# Surface-tension loss of relief in a soft stamp

**Conventions and premises.** The stamp fills $z<0$, and its outward normal is $+z$. It is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Tensile stress is positive, and pressures are measured relative to the ambient. The relief is a grating along $y$, so the deformation is plane strain.

Before release, the stamp is free of stress and carries the relief $h_0(x)=A_0\cos kx$ with $k=2\pi/\lambda$, where $\lambda$ is the pitch. The amplitude is measured from the mean level to the crest. After release, the free surface carries a constant, isotropic surface stress $\gamma>0$, and gravity is omitted. The relief is shallow, $kA_0\ll1$, and forces and displacements are kept to first order in $kA_0$. The relaxed relief is written $h(x)=A\cos kx$.

## Problem 1: Load from the surface stress

Find the traction that the surface stress exerts on the solid under the relief $h=A\cos kx$.

**Solution.** Treat the surface as a sheet under tension $\gamma$ per unit length along $y$. Its unit tangent is

$$\mathbf t=\frac{(1,\,h')}{\sqrt{1+h'^2}} .$$

The tensions at the two ends of an element $dx$ add up to $\gamma\,(d\mathbf t/dx)\,dx$. The sheet is in equilibrium, so it passes this force on to the solid. The components per unit projected area are

$$\gamma\frac{dt_x}{dx}=-\frac{\gamma h'h''}{(1+h'^2)^{3/2}},\qquad
\gamma\frac{dt_z}{dx}=\frac{\gamma h''}{(1+h'^2)^{3/2}} .$$

The first is of second order in the slope and drops out. The second becomes $\gamma h''=-\gamma k^2A\cos kx$. The solid therefore carries no shear load, and its normal load is

$$\sigma_{zz}=-p\cos kx,\qquad p=\gamma k^2A .$$

Crests are pushed down and troughs are pulled up. Since the stresses are themselves of first order, applying these conditions at $z=0$ instead of $z=h$ changes them at second order.

## Problem 2: Stresses in the half space

Find the stresses that decay into the depth and satisfy $\sigma_{zz}=-p\cos kx$, $\sigma_{xz}=0$ at $z=0$.

**Solution.** Use an Airy function $\phi$ with

$$\sigma_{xx}=\partial_z^2\phi,\qquad \sigma_{zz}=\partial_x^2\phi,\qquad \sigma_{xz}=-\partial_x\partial_z\phi .$$

Equilibrium is then satisfied identically, and compatibility requires $\nabla^4\phi=0$. For $\phi=f(z)\cos kx$ this reads $(d^2/dz^2-k^2)^2f=0$. The solutions that decay for $z\to-\infty$ are $f=(a+bz)e^{kz}$.

At the surface, $\sigma_{xz}=k(b+ka)\sin kx$, so zero shear gives $b=-ka$. There also $\sigma_{zz}=-k^2a\cos kx$, so $a=p/k^2$. Hence

$$\phi=\frac{p}{k^2}(1-kz)e^{kz}\cos kx ,$$

and differentiation gives

$$\begin{aligned}
\sigma_{xx}&=-p(1+kz)e^{kz}\cos kx,\\
\sigma_{zz}&=-p(1-kz)e^{kz}\cos kx,\\
\sigma_{xz}&=-p\,kz\,e^{kz}\sin kx .
\end{aligned}$$

## Problem 3: Normal compliance of the surface

Find the vertical displacement $w$ of the surface under this load.

**Solution.** In plane strain, Hooke's law gives

$$\partial_z w=\varepsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right]
=-\frac{(1+\nu)p}{E}(1-2\nu-kz)e^{kz}\cos kx .$$

Integrating from $z=-\infty$, where $w=0$, gives

$$w=-\frac{(1+\nu)p}{Ek}\left[2(1-\nu)-kz\right]e^{kz}\cos kx .$$

The companion displacement

$$u=-\frac{(1+\nu)p}{Ek}(1-2\nu+kz)e^{kz}\sin kx$$

reproduces $\varepsilon_{xx}$. Together, the two displacements satisfy $\partial_zu+\partial_xw=2(1+\nu)\sigma_{xz}/E$, so the field is consistent. At the surface,

$$w(x,0)=-\frac{2p}{E'k}\cos kx,\qquad E'=\frac{E}{1-\nu^2}.$$

A pressure of amplitude $p$ thus lowers the crests by $d=2p/(E'k)$.

## Problem 4: The relaxed amplitude

Combine the load and the compliance to find $A$.

**Solution.** The relaxed height is $h=h_0+w(x,0)$. The horizontal displacement shifts the profile by $u$, which changes the height by a term of order $u\,h_0'$. That term is of second order and is dropped. Therefore $A=A_0-d$.

The load acts on the relaxed shape, so $p$ contains $A$ rather than $A_0$:

$$A=A_0-\frac{2}{E'k}\,\gamma k^2A=A_0-\frac{2\gamma k}{E'}A .$$

Solving for $A$ gives

$$\boxed{A=\frac{A_0}{1+2\gamma k/E'}}$$

With $k=2\pi/\lambda$ this becomes

$$\frac{A}{A_0}=\frac{1}{1+\lambda_{1/2}/\lambda},\qquad \lambda_{1/2}=\frac{4\pi\gamma}{E'} .$$

At the pitch $\lambda_{1/2}$ half of the amplitude is lost. The retained fraction does not depend on $A_0$.

## Problem 5: Check by energy

Obtain the same amplitude by minimising the energy, and show that the equilibrium is stable within the sinusoidal family.

**Solution.** By Problem 3, lowering the crests by $d=A_0-A$ takes a pressure amplitude $E'kd/2$. The load grows linearly with the displacement, and the mean of $\cos^2kx$ is $1/2$. The stored elastic energy per unit area is therefore

$$U_{\rm el}=\frac12\cdot\frac12\cdot\frac{E'kd}{2}\,d=\frac{E'k}{8}(A_0-A)^2 .$$

To second order in the slope, the surface length per unit projected length exceeds 1 by the mean of $h'^2/2$, which is $k^2A^2/4$. At constant $\gamma$, the corresponding surface term is

$$U_{\rm s}=\frac{\gamma k^2A^2}{4}.$$

The derivative of the sum vanishes when

$$-\frac{E'k}{4}(A_0-A)+\frac{\gamma k^2}{2}A=0 ,$$

which gives $A_0-A=2\gamma kA/E'$, as in Problem 4. The second derivative, $E'k/4+\gamma k^2/2$, is positive, so this amplitude is a minimum.

## Problem 6: A perfluoropolyether stamp with 200 nm pitch

A perfluoropolyether elastomer stamp is represented by a model half space with assumed values $E=$ 4 MPa, $\nu=$ 0.5 and $\gamma=$ 0.02 N/m. Its pitch is 200 nm, and the stress-free relief copied from the master has $A_0=$ 5 nm.

(a) Find the amplitude after release.
(b) Check the force balance.
(c) Find the master amplitude that leaves 5 nm on the released stamp.
(d) Find the pitch at which half of the relief is lost.

**Solution.** The wavenumber is $k=2\pi/\lambda=$ 0.0314 nm$^{-1}$, and the plane-strain modulus is $E'=$ 5.33 MPa. The slope amplitude is $kA_0=$ 0.157.

**(a)** The relaxation parameter is

$$\frac{2\gamma k}{E'}=0.236 .$$

The released amplitude is $A=$ 4.05 nm, which is 80.9 % of $A_0$. The loss is 19.1 %. From trough to crest, the relief falls from 10 nm to 8.09 nm.

**(b)** The surface stress supplies a pressure amplitude $\gamma k^2A=$ 79.9 kPa. The elastic response to the lowering $A_0-A$ requires $E'k(A_0-A)/2=$ 79.9 kPa. The two agree.

**(c)** Inverting the boxed result, the master needs the amplitude

$$A_{\rm master}=A_{\rm target}\left(1+\frac{2\gamma k}{E'}\right),$$

which is 6.18 nm for a target of 5 nm. Its slope amplitude is 0.194, below one quarter.

**(d)** The half-loss pitch is $\lambda_{1/2}=4\pi\gamma/E'=$ 47.1 nm. It is smaller than the pitch of the stamp, so the stamp keeps more than half of its relief.

The retained fraction $A/A_0=1/(1+\lambda_{1/2}/\lambda)$ from Problem 4 is plotted against the pitch for shallow relief, with $E=$ 4 MPa, $\nu=$ 0.5 and $\gamma=$ 0.02 N/m held fixed. It rises with the pitch, passes one half at $\lambda_{1/2}=$ 47.1 nm and reaches 0.809 at the stamp's pitch of 200 nm.

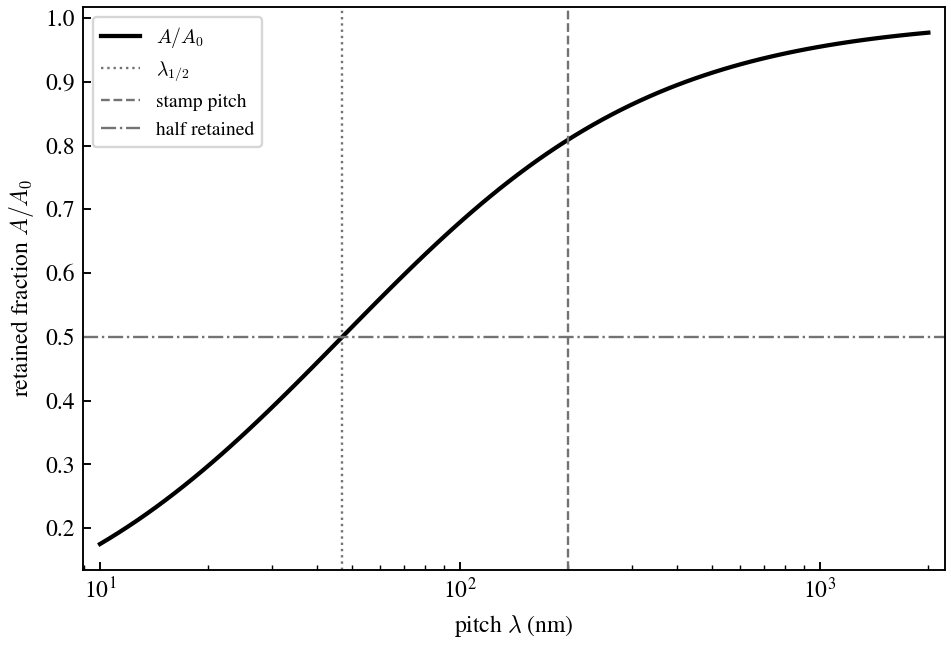

These numbers belong to the model with the assumed $E$, $\nu$ and $\gamma$.